# A hopping clock for one electron among four P donors

## Model and conventions

I follow one electron on a cluster of four phosphorus donors in compensated silicon at 10 K. The electron neutralises the donor it occupies; the other three donors are ionised. One ionised acceptor sits nearby, and I assume that all remaining charges give the same potential at every donor of the cluster. Each donor carries one electronic state.

The geometry is a model. Donor 3 is the origin. Donor 1 lies on the positive $x$ axis at an assumed 15 nm, donor 2 on the $y$ axis at an assumed 20 nm, donor 4 on the negative $x$ axis at an assumed 24 nm, and the acceptor on the $z$ axis at an assumed 12 nm.

With point charges in a uniform dielectric, the energy of the configuration with the electron on donor $i$ is, up to a constant common to all $i$,

$$E_i=\frac{e^2}{4\pi\varepsilon_0\varepsilon}\left(\frac1{R_i}-\sum_{k\ne i}\frac1{r_{ik}}\right),$$

where $R_i$ is the distance from donor $i$ to the acceptor and $r_{ik}$ the distance between donors. The first term is repulsion by the acceptor, the second attraction by the other donors. I use $\varepsilon=$ 11.7 (compiled value at 300 K, Ioffe Institute) and assume that it carries over to the temperature of the model.

I write $W_{ji}$ for the rate from $i$ to $j$, with $j\neq i$ throughout. The Miller-Abrahams form is

$$W_{ji}=\Gamma_0\,e^{-2r_{ij}/a}\,e^{-\max(0,\,E_j-E_i)/k_BT},$$

with an assumed prefactor $\Gamma_0=$ 10¹² s⁻¹ and an assumed localisation length $a=$ 2.5 nm. Pairs farther apart than an assumed cutoff of 30 nm get no channel. This removes the pairs 1–4 and 2–4, at 39 nm and 31.2 nm. The numbers of exit channels are therefore $n_1=2$, $n_2=2$, $n_3=3$, $n_4=1$.

The total exit rate and the branching probabilities are

$$q_i=\sum_{j\ne i}W_{ji},\qquad K_{ji}=\frac{W_{ji}}{q_i}.$$

The rates do not depend on time. The probabilities $P_i(t)$ obey the gain-loss equation

$$\frac{dP_k}{dt}=\sum_{j\ne k}W_{kj}P_j-q_kP_k .$$

I want a recipe that generates trajectories with these probabilities: which donor comes next, and how far the clock advances.

## First attempt — WRONG

**The quantities with a tilde in this section rest on a false step.**

The electron sits on donor $i$. I pick the destination $j$ with probability $K_{ji}$. The hop to $j$ has rate $W_{ji}$, so I give the wait that ends in this hop the density

$$\tilde f(t\,|\,j)=W_{ji}\,e^{-W_{ji}t},\qquad \tilde\tau_{ji}=\frac1{W_{ji}} .$$

Fast channels then have short waits and slow channels long ones. For donor 3 this gives:

| Hop | $W_{j3}$ (s⁻¹) | $K_{j3}$ | $\tilde\tau_{j3}$ (ns) |
|---|---|---|---|
| 3 → 1 | 6.14 × 10⁶ | 0.982 | 163 |
| 3 → 2 | 1.13 × 10⁵ | 0.0180 | 8890 |
| 3 → 4 | 722 | 1.15 × 10⁻⁴ | 1.39 × 10⁶ |

Averaging over destinations, I get the mean stay

$$\tilde m_i=\sum_j K_{ji}\,\frac1{W_{ji}}=\sum_j\frac1{q_i}=\frac{n_i}{q_i}.$$

For donor 3 this is 479 ns.

Next I want the long-run fraction of time on each donor. Let $\nu$ be the stationary law of the jump chain, $\nu_j=\sum_iK_{ji}\nu_i$ with $\sum_i\nu_i=1$. The cluster is finite and connected, and each channel has a reverse channel, so $\nu$ is unique and the law of large numbers gives $\nu_i$ as the fraction of visits made to donor $i$. Weighting visits by mean stays,

$$\tilde\pi_i=\frac{\nu_i n_i/q_i}{\sum_k\nu_kn_k/q_k}.$$

The wrong answer for donors 1 to 4 is 0.385, 0.328, 0.273, 0.0143.

## The symptom

The rates fix the equilibrium occupation without any trajectory. Multiply $W_{ji}$ by the Boltzmann factor of the starting donor:

$$W_{ji}\,e^{-E_i/k_BT}=\Gamma_0\,e^{-2r_{ij}/a}\,e^{-\max(E_i,E_j)/k_BT}.$$

The right side is symmetric in $i$ and $j$, so

$$W_{ji}\,e^{-E_i/k_BT}=W_{ij}\,e^{-E_j/k_BT}.$$

With $\pi_i\propto e^{-E_i/k_BT}$ the gain and loss between each pair cancel, and the gain-loss equation is stationary. Its stationary law is unique because the cluster is connected. The correct occupations are therefore 0.417, 0.355, 0.197, 0.0310.

My attempt disagrees, and the disagreement has a pattern. Summing the pair relation over $j$ shows that the flow out of donor $i$ equals the flow into it,

$$q_i\pi_i=\sum_jW_{ij}\pi_j=\sum_jK_{ij}\,(q_j\pi_j),$$

so $q_i\pi_i$ is stationary under the jump chain and $\nu_i\propto q_i\pi_i$. Inserting this into the wrong formula gives

$$\tilde\pi_i=\frac{n_i\pi_i}{\sum_kn_k\pi_k}.$$

Each donor is weighted by its number of exits. For donors 3 and 4 the ratio $\tilde\pi_3/\tilde\pi_4$ is three times the Boltzmann ratio. If I read an energy difference from these populations, I get

$$k_BT\ln\frac{\tilde\pi_3}{\tilde\pi_4}=E_4-E_3+k_BT\ln3,$$

which is 2.54 meV, while the energies put into the rates differ by 1.59 meV.

A second sign needs no thermodynamics. Add to donor $i$ one more channel of rate $\epsilon$. The wrong mean stay becomes $(n_i+1)/(q_i+\epsilon)$, which tends to $(n_i+1)/q_i$ as $\epsilon\to0$. A channel whose probability of use tends to zero would lengthen the mean stay by $1/q_i$. In the gain-loss equation the same channel drops out in that limit.

## The faulty line

The branching probabilities are sound. The fault is the density $\tilde f(t\,|\,j)=W_{ji}e^{-W_{ji}t}$.

To see what it leaves out, I give each exit $j$ of donor $i$ its own independent clock with ringing time $\theta_j$, exponentially distributed with rate $W_{ji}$. The first clock to ring decides the hop. The wait that ends in a hop to $j$ is then $\theta_j$ **given that every other clock is still silent**. The attempt used the density of $\theta_j$ without this condition.

The condition multiplies the density by the probability that the others are silent:

$$W_{ji}\,e^{-W_{ji}t}\prod_{k\ne j}e^{-W_{ki}t}=W_{ji}\,e^{-q_it}.$$

A slow clock that wins must have rung early, before its fast rivals. The exponent holds the total rate whichever clock wins.

The faulty density also breaks the Markov property. Its survival probability is $\tilde S_i(t)=\sum_jK_{ji}e^{-W_{ji}t}$, and the exit rate at age $t$ is

$$-\frac{\tilde S_i'(t)}{\tilde S_i(t)}=\frac{\sum_jK_{ji}W_{ji}\,e^{-W_{ji}t}}{\sum_jK_{ji}\,e^{-W_{ji}t}} .$$

On donor 3 this begins at 6.04 × 10⁶ s⁻¹ and tends to the smallest rate, 722 s⁻¹, as $t\to\infty$. The chance of leaving would depend on how long the electron has already stayed, while the gain-loss equation assigns it the constant $q_3$.

The exit rate $-\tilde S_i'(t)/\tilde S_i(t)$ that follows from the faulty density is plotted for donor 3 against the age of the stay, at 10 K and with $a=$ 2.5 nm. It starts just below the correct constant $q_3$, drops to a plateau at $W_{23}$, and then drops again to $W_{43}$.

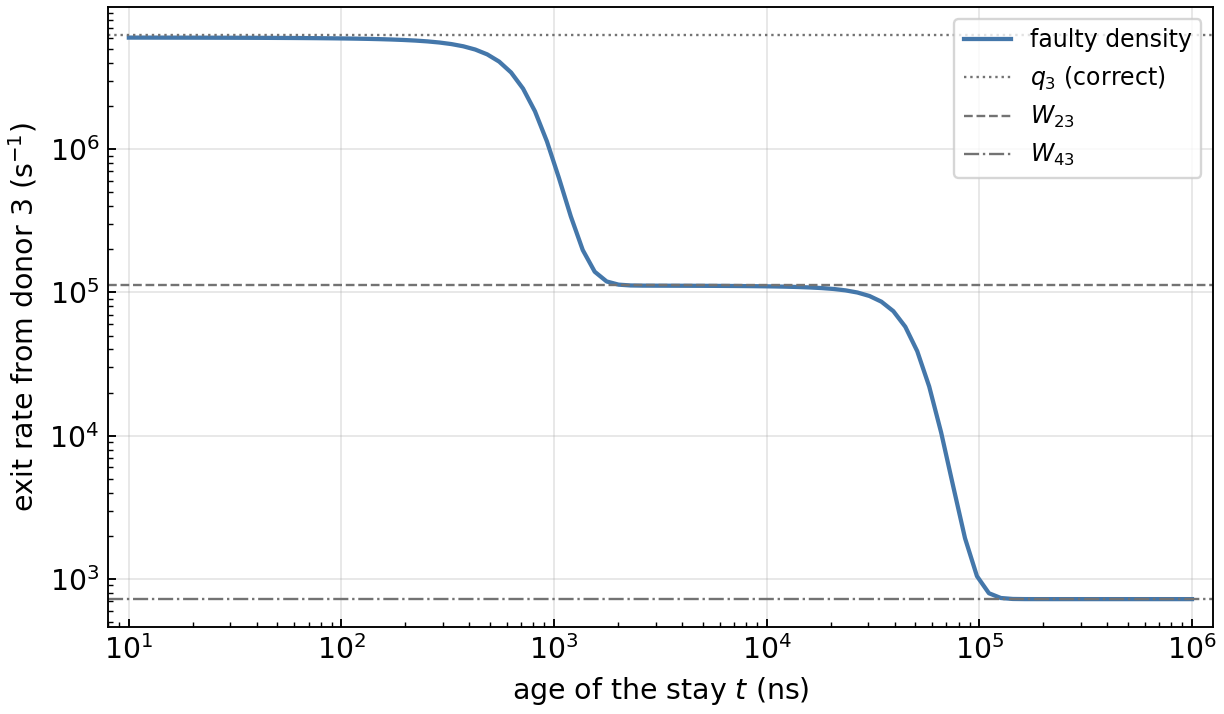

## Mended derivation

### Holding time and destination

Let $S_i(t)$ be the probability that an electron which arrived on donor $i$ at time zero has not left by $t$. By the Markov property and the constancy of the rates, the probability of leaving during the next $dt$ is $q_i\,dt$ to first order, whatever the age of the stay. Hence

$$S_i(t+dt)=S_i(t)\,(1-q_i\,dt),\qquad \frac{dS_i}{dt}=-q_iS_i,\qquad S_i(t)=e^{-q_it}.$$

To leave for $j$ between $t$ and $t+dt$, the electron must survive to $t$ and then take channel $j$:

$$f_i(t,j)\,dt=e^{-q_it}\,W_{ji}\,dt .$$

This agrees with the competing clocks. I factor it as

$$f_i(t,j)=\underbrace{q_i\,e^{-q_it}}_{\text{holding time}}\;\underbrace{\frac{W_{ji}}{q_i}}_{\text{destination}} .$$

The joint density is a product, so holding time and destination are independent. Dividing by $K_{ji}$ gives the conditional density and its mean:

$$f_i(t\,|\,j)=q_i\,e^{-q_it},\qquad \tau_{ji}=\int_0^\infty t\,q_i\,e^{-q_it}\,dt=\frac1{q_i}\quad\text{for every }j .$$

A fast channel does shorten the stay, because it raises $q_i$. It shortens the stays that end in the slow channels by the same amount.

### Where $1/W_{ji}$ belongs

The time $1/W_{ji}$ answers a different question: how much time does the electron spend on donor $i$, added over repeated visits, until it first leaves for $j$? Each visit ends in $j$ with probability $K_{ji}$, so the mean number of visits needed is

$$\sum_{N=1}^\infty N\,K_{ji}(1-K_{ji})^{N-1}=\frac1{K_{ji}}=\frac{q_i}{W_{ji}} .$$

Each visit lasts $1/q_i$ on average, independently of how it ends. The mean total is $(q_i/W_{ji})(1/q_i)=1/W_{ji}$. My attempt charged this total to the last visit alone.

### The construction solves the gain-loss equation

Now I take the construction as the definition: exponential stays with rate $q_i$, destinations drawn from $K_{ji}$. Let $A_k(s)$ be the density of arrivals on donor $k$ at time $s$, summed over all jump numbers. The sum is finite, because the mean number of jumps up to time $t$ is at most $t\max_iq_i$. The electron is on $k$ at time $t$ if it started there and never left, or if it arrived at some $s<t$ and has stayed since:

$$P_k(t)=P_k(0)\,e^{-q_kt}+\int_0^tA_k(s)\,e^{-q_k(t-s)}\,ds .$$

The density of departures from $j$ has the same two contributions, with each survival factor $e^{-q_j(\cdot)}$ replaced by the holding-time density $q_je^{-q_j(\cdot)}$. It therefore equals $q_jP_j(t)$. A fraction $K_{kj}$ of these departures goes to $k$, independently of the time spent on $j$, so

$$A_k(t)=\sum_{j\ne k}K_{kj}\,q_jP_j(t)=\sum_{j\ne k}W_{kj}P_j(t).$$

Differentiating the expression for $P_k$ gives

$$\frac{dP_k}{dt}=A_k(t)-q_kP_k(t)=\sum_{j\ne k}W_{kj}P_j(t)-q_kP_k(t),$$

which is the gain-loss equation, with no time step and no approximation.

### Stationary occupation

Setting the time derivative to zero gives $\sum_jK_{kj}(q_j\pi_j)=q_k\pi_k$. So $q_k\pi_k$ is proportional to $\nu_k$, and

$$\boxed{\;\pi_i=\frac{\nu_i/q_i}{\sum_k\nu_k/q_k}\;}$$

This step does not use detailed balance. It holds for a finite connected set of donors with $q_i>0$, and time-independent rates for which $\nu$ is unique. The denominator is the mean time per jump in the stationary state.

### The clock

On donor $i$ I draw two independent numbers $u$ and $v$, uniform between 0 and 1.

1. I advance the clock by $\Delta t=-\ln u/q_i$. Then $\Delta t>t$ means $u<e^{-q_it}$, which has probability $e^{-q_it}$, as required.
2. I divide the unit interval into pieces of length $K_{ji}$ and hop to the donor whose piece contains $v$.

The first step uses the total rate $q_i$, whichever channel is chosen.

## Size of the error in the donor cluster

For a single hop, the wrong conditional wait exceeds the right one by

$$\frac{\tilde\tau_{ji}}{\tau_{ji}}=\frac{q_i}{W_{ji}}=\frac1{K_{ji}} .$$

On donor 3 the right wait is 160 ns for all three destinations. For the hop to donor 4 the attempt gave 1.39 × 10⁶ ns, too long by a factor of 8670. For the hop to donor 1 the factor is 1.018.

The rare hop still matters for the mean. Each channel contributes $K_{ji}/W_{ji}=1/q_i$ to the wrong mean stay, so the hop to donor 4, with probability 1.15 × 10⁻⁴, supplies one third of $\tilde m_3$.

For the whole cluster I obtain:

| Donor | $E_i-E_1$ (meV) | $n_i$ | $1/q_i$ (ns) | $\tilde m_i$ (ns), wrong | $\pi_i$ | $\tilde\pi_i$, wrong |
|---|---|---|---|---|---|---|
| 1 | 0 | 2 | 344 | 689 | 0.417 | 0.385 |
| 2 | 0.137 | 2 | 1.55 × 10⁴ | 3.11 × 10⁴ | 0.355 | 0.328 |
| 3 | 0.646 | 3 | 160 | 479 | 0.197 | 0.273 |
| 4 | 2.24 | 1 | 2.18 × 10⁵ | 2.18 × 10⁵ | 0.0310 | 0.0143 |

Donor 3 is over-occupied by a factor of 1.39; donor 4 receives 0.462 of its correct occupation. The stay on donor 4 is correct, since one exit leaves nothing to confuse, but its share of the time is wrong because the other stays are too long.

The clock itself is off by

$$\frac{\sum_i\nu_in_i/q_i}{\sum_i\nu_i/q_i}=\sum_in_i\pi_i,$$

which is 2.17 here. The mean time per jump is 406 ns, and the attempt gave 878 ns. Hop frequencies taken from the wrong clock are too low by the same factor.

If I raise the cutoff until all six pairs have channels, every donor has $n_i=3$. The factor $n_i$ then cancels from $\tilde\pi_i$, the wrong recipe reproduces the Boltzmann occupations, and its clock is still slow by a factor of 3. Correct occupations therefore do not certify the clock. The mean stay on any donor with more than one exit, compared with $1/q_i$, exposes the error in both cases.